# Why does trapping put a factor $1+R$ into hydrogen loss from a nitrided oxide, and how fast must the trapping be?

I want to model hydrogen leaving a 10 nm NH₃-nitrided oxide on silicon during an N₂ anneal at 1000 °C. Let $L$ be the thickness, $D$ the diffusion coefficient of mobile hydrogen and $R$ the ratio of trapped to mobile hydrogen. For fast, dilute trapping, the fraction left after a time $t$ is supposed to be

$$F_{\rm fast}(t)=\sum_{n=0}^{\infty}\frac{8}{\pi^2(2n+1)^2}\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4L^2(1+R)}\right].\tag{1}$$

What is the smallest model that produces this? And what does "fast" mean quantitatively?

---

## Answer

The smallest model has two states, one mobile and one trapped, with a leak out of the mobile state. It produces the factor $1+R$ and the criterion for "fast". Each spatial mode of the film obeys the equations of this model, so (1) is a weighted sum of copies of its solution.

### Premises

The oxide occupies $0<x<L$, with the gas at $x=0$ and the silicon at $x=L$.

- One mobile species, of concentration $c$, diffuses with coefficient $D$. Trapped hydrogen, of concentration $s$, does not move.
- The traps are uniform and trapping is dilute, meaning that the occupied fraction of traps is small. Capture is then taken as first order with rate constant $k$, and release as first order with rate constant $r$.
- The temperature is fixed, and $D$, $k$ and $r$ are positive constants.
- The N₂ ambient is a perfect sink, $c(0,t)=0$. The silicon interface blocks hydrogen, $\partial_xc(L,t)=0$.
- At $t=0$ the total concentration $C_0$ is uniform, and capture balances release, so that $s/c=R=k/r$.

The balance equations are

$$\partial_tc=D\,\partial_x^2c-kc+rs,\qquad \partial_ts=kc-rs.\tag{2}$$

### The two-state model

Replace diffusion by a leak of rate constant $a$. The mobile fraction $u$ and the trapped fraction $v$ obey

$$\dot u=-(a+k)u+rv,\qquad \dot v=ku-rv,\tag{3}$$

with $u(0)=1/(1+R)$ and $v(0)=R/(1+R)$. Define the exchange rate $\Gamma$ and the reduced leak rate $g$ by

$$\Gamma=k+r=r(1+R),\qquad g=\frac{a}{1+R}.$$

Adding the two equations shows that the retained fraction $f=u+v$ obeys $\dot f=-au$. Hence $f(0)=1$ and $\dot f(0)=-g$.

Solutions proportional to $e^{-\lambda t}$ require

$$p(\lambda)=\lambda^2-(a+\Gamma)\lambda+g\Gamma=0,$$

where $g\Gamma=ar$ has been used. The two decay rates are

$$\lambda_\pm=\tfrac12\left[a+\Gamma\pm\sqrt{(a+\Gamma)^2-4g\Gamma}\right].$$

The two initial conditions on $f$ fix the amplitudes:

$$f(t;a)=Ae^{-\lambda_-t}+Be^{-\lambda_+t},\qquad A=\frac{\lambda_+-g}{\lambda_+-\lambda_-},\quad B=\frac{g-\lambda_-}{\lambda_+-\lambda_-}.\tag{4}$$

Three properties follow.

**The fast limit.** Let $\Gamma\to\infty$ at fixed $a$ and $R$. Then $\lambda_+/\Gamma\to1$, so $\lambda_-=g\Gamma/\lambda_+\to g$ and $B\to0$. This leaves

$$f\to e^{-gt}=\exp\!\left(-\frac{at}{1+R}\right).$$

The leak acts on the mobile hydrogen, and fast exchange holds its share of the remaining hydrogen at $1/(1+R)$. That is the origin of the factor.

**The sign of the deviation.** Substitution gives $p(g)=-Rg^2<0$, so $\lambda_-<g<\lambda_+$ and both amplitudes are positive. Since $A+B=1$ and $A\lambda_-+B\lambda_+=g$, the function $f$ is an average of exponentials whose mean rate is $g$. The exponential is convex, so Jensen's inequality gives

$$f(t;a)\ge e^{-gt}.$$

**The size of the deviation.** The exit times are distributed as $-\dot f$, so their mean is the area under $f$:

$$\int_0^\infty f\,dt=\frac{A}{\lambda_-}+\frac{B}{\lambda_+}=\frac{a+\Gamma-g}{g\Gamma}=\frac1g+\frac R\Gamma.\tag{5}$$

The last step uses $a-g=Rg$. Finite exchange therefore adds a delay $R/\Gamma$ that is independent of the leak rate.

### From two states to the film

The functions $\sin q_nx$, with $q_n=(2n+1)\pi/(2L)$ and $n=0,1,2,\dots$, vanish at the surface and have zero slope at the silicon. They form a complete orthogonal set on the film. A uniform profile equal to 1 has the coefficients

$$b_n=\frac2L\int_0^L\sin q_nx\,dx=\frac{4}{(2n+1)\pi}.$$

Write

$$c=C_0\sum_nb_nu_n(t)\sin q_nx,\qquad s=C_0\sum_nb_nv_n(t)\sin q_nx.$$

Inserting these in (2) gives (3) for each pair $(u_n,v_n)$, with the same initial values as before and with the leak rate

$$a_n=Dq_n^2=\frac{(2n+1)^2\pi^2D}{4L^2}.$$

The thickness average of $\sin q_nx$ is $b_n/2$. The fraction retained in the film, at any exchange rate, is thus

$$F(t)=\sum_{n=0}^\infty w_n\,f(t;a_n),\qquad w_n=\frac{b_n^2}{2}=\frac{8}{\pi^2(2n+1)^2},\tag{6}$$

and $\sum_n(2n+1)^{-2}=\pi^2/8$ shows that the weights add up to 1.

Because $0<f\le1$ and the weights are summable, the limit $\Gamma\to\infty$ may be taken term by term. Each $f(t;a_n)$ becomes $e^{-g_nt}$ with $g_n=a_n/(1+R)$, and **(6) becomes (1)**.

The other two properties carry over as well. First, $F\ge F_{\rm fast}$ at every time, so (1) is a lower bound on the hydrogen that remains. Second, summing (5) with $\sum_n(2n+1)^{-4}=\pi^4/96$ gives the mean exit time from the film:

$$\bar t=\int_0^\infty F\,dt=\frac{L^2(1+R)}{3D}+\frac{R}{r(1+R)}.\tag{7}$$

The first term is the area under $F_{\rm fast}$, and the second is the area between the two curves. Their ratio defines "fast":

$$\varepsilon=\frac{3DR}{rL^2(1+R)^2}\ll1.\tag{8}$$

### Numbers

For the 10 nm film, take the assumed values $D$ = 10⁻¹¹ cm²/s and $R$ = 1000 at the anneal temperature. Compare two assumed release rates, $r_1$ = 1 s⁻¹ and $r_2$ = 0.01 s⁻¹, with $k=Rr$ in each case. The results below belong to this model and are not measured properties of a nitrided oxide.

The lowest mode has $a_0$ = 24.7 s⁻¹, and its decay time in the fast limit is $1/g_0$ = 40.6 s. The first term of (7) is 33.4 s. The two-state solution for this mode, together with the delay and the criterion (8), gives:

| Quantity | $r=r_1$ | $r=r_2$ |
|---|---|---|
| $1/\lambda_-$ (s) | 41.6 | 141 |
| $1/\lambda_+$ (ms) | 0.975 | 28.8 |
| $B$ | 5.78 × 10⁻⁷ | 5.06 × 10⁻⁴ |
| Delay $R/\Gamma$ (s) | 0.999 | 99.9 |
| $\varepsilon$ | 0.0299 | 2.99 |

To evaluate (6), note that $a\to\infty$ gives $\lambda_-\to r$ and $A\to R/(1+R)$. For $t>0$ the high modes therefore approach $f_\infty=Re^{-rt}/(1+R)$, and the sum is computed as $F=f_\infty+\sum_nw_n[f(t;a_n)-f_\infty]$. The retained fractions are:

| $t$ (s) | One fast mode, $w_0e^{-g_0t}$ | Eq. (1) | Eq. (6), $r_1$ | Eq. (6), $r_2$ |
|---|---|---|---|---|
| 2 | 0.772 | 0.841 | 0.865 | 0.984 |
| 10 | 0.633 | 0.643 | 0.653 | 0.926 |
| 40 | 0.302 | 0.302 | 0.310 | 0.738 |
| 120 | 0.042 | 0.042 | 0.045 | 0.404 |

With $r_1$, the mean exit time exceeds the prediction of (1) by 3.0 %. With $r_2$, the delay is larger than the diffusion term, and the mean exit time is 3.99 times that prediction, although $D$ and $R$ are the same.

By (7), the delay $R/\Gamma$ is the whole area between $F$ and $F_{\rm fast}$, which are plotted against anneal time for $L$ = 10 nm, $D$ = 10⁻¹¹ cm²/s and $R$ = 1000. With $r_1$ ($\varepsilon$ = 0.0299) the curve lies just above (1), and the area is only 1.0 s. With $r_2$ ($\varepsilon$ = 2.99) slow release holds the curve far above (1) and gives it a long tail, and the area over all times is 99.9 s.

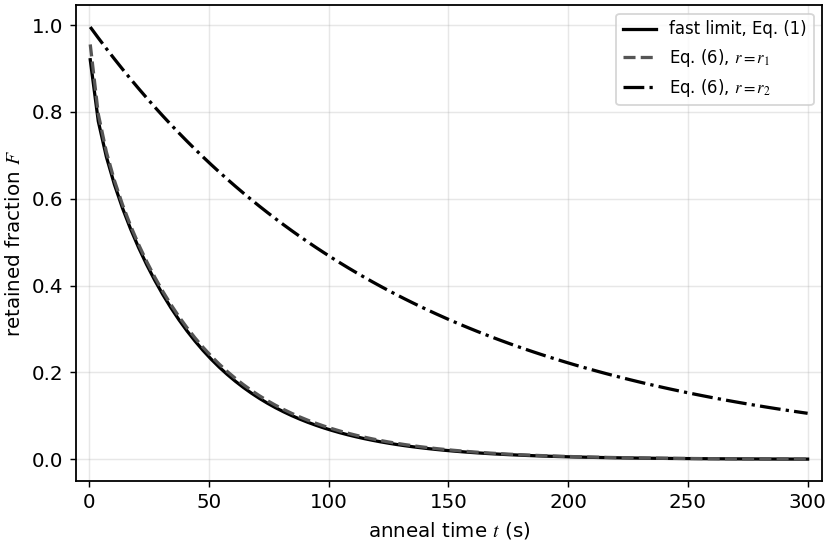

### One mode compared with the full series

The higher modes have total weight $1-w_0$ = 0.189 and rates $g_n\ge9g_0$. Therefore

$$0\le F_{\rm fast}(t)-w_0e^{-g_0t}\le(1-w_0)\,e^{-9g_0t}.$$

In the fast limit, a single two-state pair reaches a target fraction $F_*<w_0$ at the time

$$t_*=\frac{4L^2(1+R)}{\pi^2D}\,\ln\frac{8}{\pi^2F_*}.$$

For $F_*$ = 0.1 this is 84.9 s, and the bound shows that the omitted modes then add no more than about 1.3 × 10⁻⁹ to the retained fraction.

Equation (1) contains $D$ and $R$ through the combination $D/(1+R)$ alone, so a retention curve in the fast limit cannot separate them. By (7), films that share $D$, $R$ and $r$ but differ in thickness give a straight line of $\bar t$ against $L^2$. Its slope is $(1+R)/(3D)$, and its intercept is the delay $R/\Gamma$ of the two-state model.